# Resistance scatter from random boundary counts

## Statement

**Premises.** A straight metal line has length $L$ and uniform cross-section $A$. Its grains follow one another along the line, and each grain boundary spans the whole cross-section.

1. The grain interiors have resistivity $\rho_0$. Each boundary adds the same resistance $\gamma/A$, where $\gamma>0$ is the specific boundary resistance (resistance times area). All contributions are in series.
2. The grain lengths $X$ are independent and share one probability density $p(x)$ on $x>0$, with mean $D$, standard deviation $cD$ with $c>0$, and finite third moment.
3. The line is a window of fixed length $L$ placed at random on a very long chain of such grains.

**Conventions.** The mean $D$ is taken over grains, each counted once whatever its length. $E$ denotes the mean over lines, and $\mathrm{sd}$ the standard deviation over lines. The relative scatter is $\delta=\mathrm{sd}(R)/E[R]$. The boundary share $f$ is the mean boundary resistance divided by the mean total resistance. The length $\ell=\gamma/\rho_0$ is the length of grain interior that has the resistance of one boundary.

**Result.** For $L\gg D$ at a fixed shape of the grain-length distribution,

$$\delta\simeq\delta_0=f\,c\,\sqrt{\frac{D}{L}},\qquad f=\frac{\ell}{\ell+D}.$$

For lognormal grain lengths, where $\ln X$ has standard deviation $\sigma$,

$$c^2=e^{\sigma^2}-1 .$$

**Bounds at finite length.** For every $L>0$,

$$\frac{\delta_0}{K}\le\delta\le K\delta_0,\qquad K=\eta+\sqrt{1+\eta^2},\qquad \eta=\frac{s}{c\sqrt{LD}},$$

$$s^2=\frac{E[X^3]}{3D}-\left(\frac{E[X^2]}{2D}\right)^2 .$$

Since $\eta$ falls as $1/\sqrt{L}$, the factor $K$ tends to 1 for long lines. This gives the sign $\simeq$ its meaning: $\delta/\delta_0\to1$ as $L/D\to\infty$.

## Proof

### Step 1: the resistance depends on one random number

Let $N$ be the number of boundaries in the line. The series premise gives

$$R=\frac{\rho_0L+\gamma N}{A}.$$

The first term is the same for every line, so

$$\mathrm{sd}(R)=\frac{\gamma}{A}\,\mathrm{sd}(N).$$

The task is to find the mean and the standard deviation of $N$.

### Step 2: what the ends of a random window see

Let $U$ be the distance from the left end of the line to the first boundary on its right. Let $V$ be the distance from the right end of the line to the first boundary beyond it.

A point placed at random on a long chain hits a grain with a probability proportional to the length of that grain. By the law of large numbers, the grains with lengths between $x$ and $x+dx$ occupy the fraction $x\,p(x)\,dx/D$ of the chain. Within the grain that is hit, the point is uniformly distributed, so the distance to the grain's right boundary has density $1/x$ on $0<u<x$. The density of $U$ is therefore

$$g(u)=\int_u^\infty\frac1x\,\frac{x\,p(x)}{D}\,dx=\frac{P(X>u)}{D}.$$

The right end is the left end shifted by the fixed length $L$. It too is a randomly placed point on the long chain, so $V$ has the same density $g$. Independence of $U$ and $V$ is not assumed.

The moments of $U$ follow by exchanging the order of integration, which is allowed because the integrand is positive:

$$E[U^j]=\frac1D\int_0^\infty u^j\int_u^\infty p(x)\,dx\,du=\frac1D\int_0^\infty p(x)\,\frac{x^{j+1}}{j+1}\,dx=\frac{E[X^{j+1}]}{(j+1)D}.$$

With $j=1$ and $j=2$, the variance of $U$, and equally of $V$, is the quantity $s^2$ of the statement. It is finite because the third moment of $X$ is finite.

### Step 3: an identity for the count

Let $X_1,X_2,\dots$ be the lengths of the grains to the right of the first boundary. They are independent of each other and of $U$, because the random placement weights the length of the hit grain and leaves the others unweighted. Put $S_0=0$ and $S_n=X_1+\dots+X_n$.

The boundaries lie at $U,\;U+S_1,\;U+S_2,\dots$ from the left end. The count $N$ is the smallest $n\ge0$ for which $U+S_n>L$. The boundary at $U+S_N$ is thus the first one beyond the right end, and

$$L+V=U+S_N. \tag{1}$$

If $U>L$, the line contains no boundary, $N=0$, and (1) reads $L+V=U$, which is correct.

The mean of $N$ is finite. To see this, choose a length $b>0$ such that $P(X\ge b)=\pi_b>0$, and an integer $m$ with $mb>L$. Once $m$ grains of length at least $b$ have occurred, the sum of lengths exceeds $L$. The mean number of grains needed for this is $m/\pi_b$, which is finite and bounds $E[N]$ from above.

### Step 4: the fluctuation of the summed length

Define the deviation of the summed grain length from its nominal value,

$$W=S_N-ND=\sum_{k=1}^{N}(X_k-D).$$

The upper limit is random and depends on the grain lengths, so the variance needs care. Write $Y_k=X_k-D$, and let $I_k=1$ if $N\ge k$ and $I_k=0$ otherwise. The event $N\ge k$ means $U+S_{k-1}\le L$. It depends on $U,X_1,\dots,X_{k-1}$ and not on $X_k$. Hence $I_k$ is independent of $Y_k$.

Consider the partial sums $W_n=\sum_{k=1}^nY_kI_k$.

- **Mean.** $E[Y_kI_k]=E[Y_k]\,E[I_k]=0$, so $E[W_n]=0$.
- **Correlation with $U$.** $Y_k$ is independent of the product $UI_k$, so $E[UY_kI_k]=0$ and $E[UW_n]=0$.
- **Square.** For $j<k$, the factor $Y_k$ is independent of $Y_jI_jI_k$, so the cross terms vanish. Since $I_k^2=I_k$,

$$E[W_n^2]=\sum_{k=1}^nE[Y_k^2]\,P(N\ge k)=c^2D^2\sum_{k=1}^nP(N\ge k).$$

The full sum $\sum_{k\ge1}P(N\ge k)$ equals $E[N]$ and is finite. By the same calculation, $E[(W_n-W_m)^2]$ for $n>m$ is $c^2D^2$ times the part of this sum from $m+1$ to $n$, which tends to zero as $m$ grows. The sequence $W_n$ therefore converges in mean square. Its limit is $W$, because $W_n=W$ as soon as $n\ge N$. The moments carry over:

$$E[W]=0,\qquad E[UW]=0,\qquad E[W^2]=c^2D^2E[N]. \tag{2}$$

The first and third relations are Wald's identities.

### Step 5: the mean count

Insert $S_N=W+ND$ into (1):

$$L+V=U+W+ND. \tag{3}$$

Take the mean. $U$ and $V$ have the same mean and $E[W]=0$, so

$$E[N]=\frac LD .$$

This holds for every $L$. With (2), the variance of $W$ becomes

$$E[W^2]=c^2LD\equiv a^2,\qquad a=c\sqrt{LD}.$$

### Step 6: the standard deviation of the count

Let $T=L-ND$, so that $\mathrm{sd}(T)=D\,\mathrm{sd}(N)$. Equation (3) rearranges to

$$T+V=U+W.$$

On the right-hand side, $U$ and $W$ are uncorrelated by (2), so their variances add:

$$\mathrm{sd}(T+V)=\sqrt{a^2+s^2}.$$

The triangle inequality for standard deviations holds whether or not the variables are correlated. Applied to $T+V$ and to $T=(T+V)-V$, with $\mathrm{sd}(V)=s$, it gives

$$\sqrt{a^2+s^2}-s\;\le\;D\,\mathrm{sd}(N)\;\le\;\sqrt{a^2+s^2}+s .$$

The product of the two bounds is $(a^2+s^2)-s^2=a^2$. With $\eta=s/a$, the upper bound is $aK$, where $K=\eta+\sqrt{1+\eta^2}$, and the lower bound is therefore $a/K$. Division by $D$ gives

$$\frac1K\,c\sqrt{\frac LD}\;\le\;\mathrm{sd}(N)\;\le\;K\,c\sqrt{\frac LD}. \tag{4}$$

As $L/D\to\infty$ at a fixed shape of the distribution, $s/D$ and $c$ stay constant, $\eta\to0$ and $K\to1$. Thus $\mathrm{sd}(N)\simeq c\sqrt{L/D}$.

### Step 7: from count to resistance

The mean count gives the mean resistance

$$E[R]=\frac1A\left(\rho_0L+\frac{\gamma L}{D}\right).$$

The boundary share is the second term divided by the sum:

$$f=\frac{\gamma/D}{\rho_0+\gamma/D}=\frac{\gamma}{\rho_0D+\gamma}=\frac{\ell}{\ell+D}.$$

Hence $\gamma/(A\,E[R])=fD/L$, and Step 1 yields

$$\delta=\frac{\gamma\,\mathrm{sd}(N)}{A\,E[R]}=f\,\frac DL\,\mathrm{sd}(N).$$

Inserting (4) gives $\delta_0/K\le\delta\le K\delta_0$ with

$$\delta_0=f\,\frac DL\,c\sqrt{\frac LD}=f\,c\sqrt{\frac DL}.$$

This proves the general result.

### Step 8: lognormal grains

Let $\ln X=\mu+\sigma Z$, where $Z$ is a standard normal variable and lengths are measured in a fixed unit. Completing the square in the Gaussian integral gives

$$E[X^j]=\int_{-\infty}^{\infty}e^{j(\mu+\sigma z)}\,\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,dz=e^{j\mu+j^2\sigma^2/2}.$$

Thus $D=e^{\mu+\sigma^2/2}$ and $E[X^2]=e^{2\mu+2\sigma^2}=D^2e^{\sigma^2}$. Since $E[X^2]=D^2(1+c^2)$,

$$c^2=e^{\sigma^2}-1 .$$

The third moment is $E[X^3]=e^{3\mu+9\sigma^2/2}=D^3e^{3\sigma^2}$. With $q=e^{\sigma^2}$, the end term in the bounds is

$$\frac{s^2}{D^2}=\frac{q^3}{3}-\frac{q^2}{4}.\qquad\blacksquare$$

## Check on a chain that can be counted

Take the density $p(x)=4x\,e^{-2x/D}/D^2$. Each grain length is then the sum of two independent exponential lengths of mean $D/2$, and $c^2=1/2$. The boundaries are every second point of a Poisson process with $2/D$ points per unit length.

Let $M$ be the number of Poisson points in the line. At the left end of a random window, the first Poisson point is a boundary with probability $1/2$, because the two exponential parts occupy equal shares of the chain. So $N$ equals $M/2$ for even $M$, and $(M-1)/2$ or $(M+1)/2$ with equal probability for odd $M$. The conditional moments are

$$E[N\mid M]=\frac M2,\qquad E[N^2\mid M]=\begin{cases}M^2/4,&M\text{ even}\\(M^2+1)/4,&M\text{ odd.}\end{cases}$$

The variance of $M$ is $2L/D$, and the probability of odd $M$ is $(1-e^{-4L/D})/2$. Therefore

$$\mathrm{sd}(N)^2=\frac{L}{2D}+\frac{1-e^{-4L/D}}{8}.$$

The leading term is $c^2L/D$, as the theorem requires. For $L=$ 200 nm and $D=$ 15 nm, the standard deviation from this formula is 1.009 times the leading value $c\sqrt{L/D}$.

## Consequences

**Length.** At fixed $D$, $\ell$ and $c$, the share $f$ does not depend on $L$. Making the line four times longer halves $\delta_0$.

**Grain size.** At fixed $L$, $\ell$ and $c$,

$$\delta_0=\frac{c\,\ell}{\sqrt L}\,\frac{\sqrt D}{\ell+D},\qquad \frac{d}{dD}\,\frac{\sqrt D}{\ell+D}=\frac{\ell-D}{2\sqrt D\,(\ell+D)^2}.$$

The derivative is positive for $D<\ell$ and negative for $D>\ell$. The leading scatter is therefore largest at $D=\ell$, where $f=1/2$ and $\delta_0=\tfrac12c\sqrt{\ell/L}$. For smaller grains, averaging over more boundaries lowers the scatter; for larger grains, the falling boundary share lowers it.

Step 7 gives the leading scatter $\delta_0$, plotted here against the mean grain length $D$ for lognormal grains in a line of length $L=$ 200 nm, with assumed values $\ell=$ 10 nm and $\sigma=$ 0.4. The curve rises steeply to its maximum at $D=\ell$, marked by the vertical line, and falls more slowly beyond it.

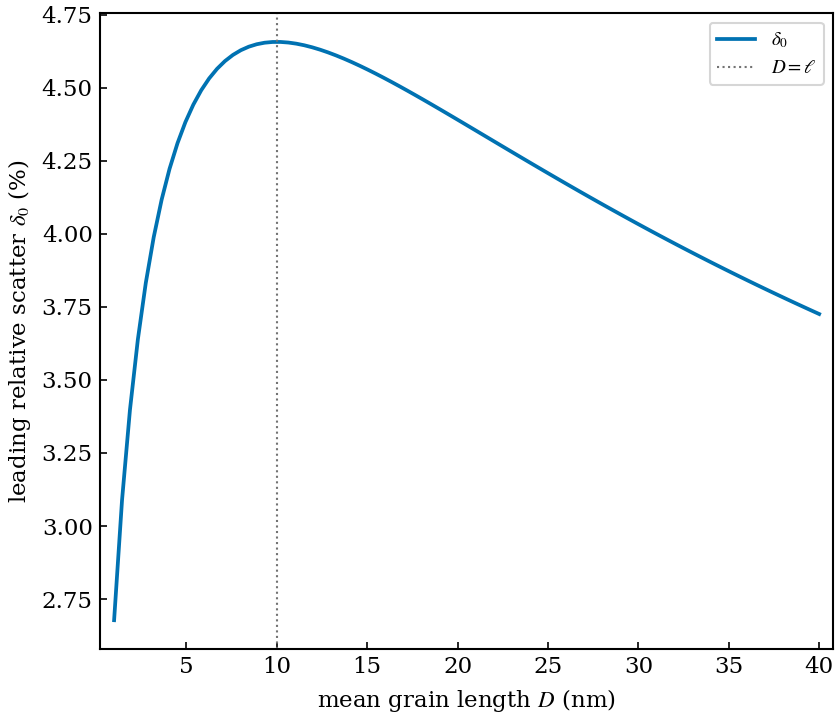

## Numerical illustration

Consider a model metal line of length $L=$ 200 nm with lognormal grains of mean length $D=$ 15 nm. The logarithmic width is assumed to be $\sigma=$ 0.4, and the boundary-equivalent length is assumed to be $\ell=$ 10 nm. The results below belong to this model.

1. The mean boundary count is $L/D=$ 13.3.
2. The coefficient of variation is $c=\sqrt{e^{\sigma^2}-1}=$ 0.417.
3. The leading standard deviation of the count is $c\sqrt{L/D}=$ 1.52.
4. The boundary share is $f=\ell/(\ell+D)=$ 0.400.
5. The leading relative scatter is $\delta_0=fc\sqrt{D/L}=$ 4.56 %.
6. The end term is $s/D=$ 0.441, which gives $\eta=$ 0.290 and $K=$ 1.33.

The relative resistance scatter of the model line is thus 4.56 % to leading order, and the bounds place it between 3.43 % and 6.07 %.